Drain field through a p-well gap into the gate oxide

The result. Two grounded p-wells of depth d leave a gap of width W. Above the gap lie an oxide of thickness t_ox and a grounded gate. If the potential across the gap bottom has the fundamental amplitude V₁, this component adds the peak oxide field

E_ox = ε_s k V₁ / { ε_ox [ sinh(kd) + β cosh(kd) ] },   k = π/W,   β = ε_s k t_ox / ε_ox.

Here ε_s and ε_ox are relative permittivities. The coordinate x runs across the gap from its centre, s runs upward from the gap bottom, and a positive E_ox points from the semiconductor to the gate.

The question. A model cell of a SiC MOSFET blocks 3300 V with retrograde wells 1500 nm deep. Assumed are W = 2000 nm, t_ox = 50 nm, ε_s = 10, ε_ox = 4 and V₁ = 60 V. One quantity is changed at a time:

(a) the wells become deeper by the factor 1.25;
(b) the gap becomes narrower by the same factor;
(c) the oxide thickness doubles;
(d) the oxide permittivity doubles;
(e) V₁ rises by the factor 1.25.

In which direction does E_ox move, and how far? In (a) to (d) V₁ keeps its value at the gap bottom, wherever that bottom lies.

COMMENTS ON THE FORMULA

[1] At "grounded p-wells".
The walls x = ±W/2 are taken as vertical and at zero potential over the full depth d. The retrograde doping enters the model through this premise. The gap is fully depleted and its donor charge is fixed, so the potential splits into two parts. One part carries the donor charge and any built-in voltages, and is zero along the gap bottom. The other part, φ, obeys Laplace's equation, vanishes on the walls and at the gate, and takes the actual profile along the bottom. E_ox belongs to φ. The field of the first part is added separately, which is why the result says "adds".

[2] At "fundamental amplitude V₁".
A bottom profile that is symmetric about x = 0 and zero at the walls is a sum of terms V_n cos(nπx/W) with odd n. The first coefficient is

V₁ = (2/W) ∫ φ(x, 0) cos(πx/W) dx, taken from −W/2 to W/2.

V₁ is therefore a projection and need not equal the potential at the centre. For the parabola φ_c (1 − 4x²/W²) it is (32/π³) φ_c = 1.032 φ_c. Nor is V₁ the drain voltage: the formula starts at the gap bottom and takes V₁ as an input.

[3] At "oxide field".
The oxide is charge-free and treated as thin against the gap, so at each x the potential falls linearly from the interface to the gate. In the model cell k t_ox = 0.0785. If the interface potential is A cos(kx), the oxide field is (A/t_ox) cos(kx). Its peak, A/t_ox, lies at the gap centre. This local relation treats every x alike, so a cosine remains the same cosine and the harmonics do not mix.

[4] At the two hyperbolic functions.
Write φ = f(s) cos(kx). Laplace's equation gives f″ = k² f. At the interface, s = d, the normal displacement is continuous:

−ε_s f′(d) = ε_ox f(d)/t_ox.

With f(d) = A, the solution below the interface is

f(s) = A { cosh[k(d − s)] + (1/β) sinh[k(d − s)] }.

Setting f(0) = V₁ fixes A:

A = V₁ / [ cosh(kd) + (1/β) sinh(kd) ].

Division by t_ox gives the stated result, which can also be written

E_ox = V₁ / [ t_ox cosh(kd) + (ε_ox/(ε_s k)) sinh(kd) ].

This second form has the quantities changed in (a) to (d) only in the denominator and is the easier one for judging signs. For d → 0 it gives V₁/t_ox, as it must when the gap bottom meets the oxide.

[5] The large-depth form of the bracket sinh(kd) + β cosh(kd).
The bracket in the first form is

sinh(kd) + β cosh(kd) = ½(1 + β) exp(kd) { 1 − [(1 − β)/(1 + β)] exp(−2kd) }.

When exp(−2kd) is dropped, the field becomes

E_ox ≈ 2 ε_s k V₁ exp(−πd/W) / [ ε_ox (1 + β) ].

The exponential alone describes a change of d. A change of W also acts on k and β in the prefactor. In the model cell the dropped term in the braces is 0.00603.

[6] At the omitted harmonics.
The n-th term obeys the same formula with k replaced by nk. Per volt at the gap bottom, the third harmonic gives 0.0202 times the oxide field of the fundamental in the model cell.

[7] A capacitor picture of the interface.
If no displacement entered the oxide (C_ox → 0), the interface amplitude would be V₁/cosh(kd). With a vanishing thickness, the displacement amplitude would be ε₀ ε_s k V₁/sinh(kd). Their quotient is a source capacitance per area,

C_s = ε₀ ε_s k coth(kd).

It feeds the oxide capacitance C_ox = ε₀ ε_ox/t_ox. The interface keeps the fraction

σ = C_s/(C_s + C_ox) = β cosh(kd) / [ sinh(kd) + β cosh(kd) ]

of its zero-displacement potential. For the model cell σ = 0.167. This one number settles changes (c) and (d).

PREDICTION BY REASONING

[8] Deeper wells, (a).
Both cosh(kd) and sinh(kd) grow with d, so E_ox falls. The size follows from the added depth Δd: comment [5] gives the factor exp(−kΔd) = 0.555. For β < 1 the full formula falls slightly further, because the correction in the braces raises the shallow-gap field more than the deep-gap field.

[9] Narrower gap, (b).
Two tendencies compete. A larger k strengthens the exponential, but it also raises the prefactor. The second form decides the sign. Its cosh term grows with k. Its other term contains sinh(kd)/k, whose derivative with respect to k is [kd cosh(kd) − sinh(kd)]/k². This is positive, since y cosh y − sinh y starts at zero and has the derivative y sinh y > 0. The denominator grows, and E_ox falls.

Changes (a) and (b) produce the same ratio d/W and hence the same kd. At equal kd the second form has the smaller denominator for the larger k. Narrowing therefore lowers the field less than deepening does. The large-depth form predicts the factor 0.666 for (b).

[10] Thicker oxide, (c).
E_ox falls, but by less than half. If the interface potential were fixed, doubling t_ox would halve the field. If the displacement were fixed, the field would not change. The fraction σ places the cell between these cases:

new field/old field = 1/(1 + σ).

The voltage across the oxide rises by the factor 2/(1 + σ), because the interface is held less firmly to the gate.

[11] Higher oxide permittivity, (d).
E_ox falls, again by less than half. A fixed displacement would give exactly one half. The larger C_ox, however, draws more displacement from the gap, so that

new field/old field = 1/(2 − σ).

[12] Larger V₁, (e).
The equations are linear in V₁. E_ox rises by the same factor as V₁.

PREDICTION BY CALCULATION

[13] The starting point.
kd = 2.36
β = 0.196
sinh(kd) + β cosh(kd) = 6.27
E_ox = 3.76 × 10⁵ V/cm
interface amplitude A = E_ox t_ox = 1.88 V

[14] The changed cells, each from the full formula.

(a) d = 1875 nm
    E_ox = 2.08 × 10⁵ V/cm, a fall of 44.7 %

(b) W = 1600 nm
    E_ox = 2.49 × 10⁵ V/cm, a fall of 33.7 %

(c) t_ox = 100 nm
    E_ox = 3.22 × 10⁵ V/cm, a fall of 14.3 %

(d) ε_ox = 8
    E_ox = 2.05 × 10⁵ V/cm, a fall of 45.5 %

(e) V₁ = 75 V
    E_ox = 4.70 × 10⁵ V/cm, a rise of 25 %

All five signs agree with the reasoning. For (a) the full factor is 0.553, against the estimate 0.555. For (b) it is 0.663, against 0.666. The percentages in (a) to (d) do not contain V₁, since it cancels in each ratio. They do depend on the assumed gap width, oxide thickness and permittivities, and so belong to the model cell.

The plot below puts the five changes on a common scale: one quantity at a time is changed by the same factor (W is divided by it, the others are multiplied), while the rest keep their values d = 1500 nm, W = 2000 nm, t_ox = 50 nm, ε_s = 10, ε_ox = 4 and V₁ = 60 V. At equal factors, deeper wells lower the field most, followed by a narrower gap, a higher oxide permittivity and a thicker oxide; only a larger V₁ raises it. The steps of (a), (b) and (e) lie at the marked factor 1.25, those of (c) and (d) at the right edge.

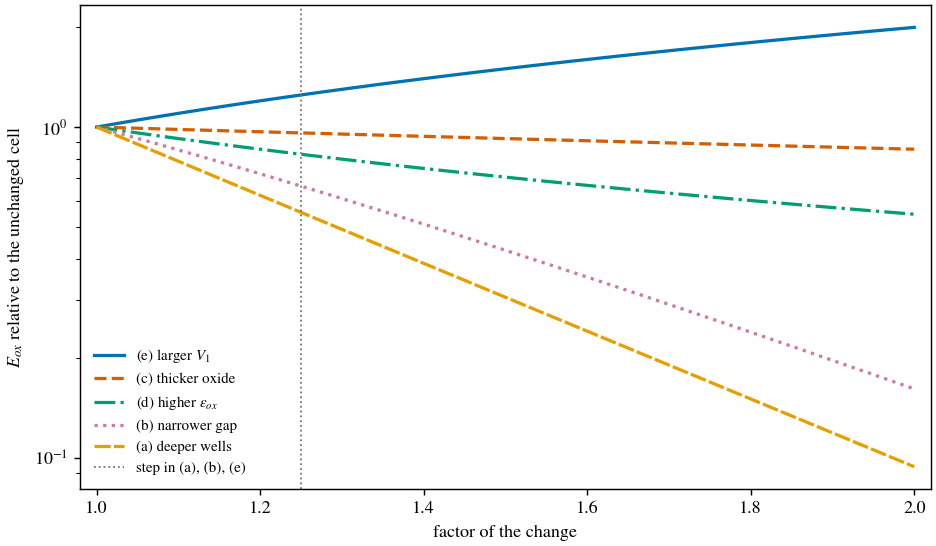

[15] Small changes.
Logarithmic derivatives turn the finite steps into a rule for design tolerances. Define

S = kd [ cosh(kd) + β sinh(kd) ] / [ sinh(kd) + β cosh(kd) ].

Then, at constant V₁,

d ln E_ox / d ln d = −S,
d ln E_ox / d ln W = S − 1 + σ.

For the model cell S = 2.38 and S − 1 + σ = 1.55. To first order, wells 1 % deeper lower the field by 2.38 %, and a gap 1 % narrower lowers it by 1.55 %. The difference, 1 − σ, is the part of the prefactor's growth that the oxide divider leaves over.

[16] If V₁ does not stay fixed.
A geometric change that also alters V₁ multiplies the field by two factors: the one calculated at constant V₁ and the ratio of new to old V₁. In case (b), V₁ would have to rise from 60 V to 90.5 V to cancel the gain from the narrower gap. Below that value the narrower gap still lowers this contribution to the oxide field; above it, the sign of the response reverses.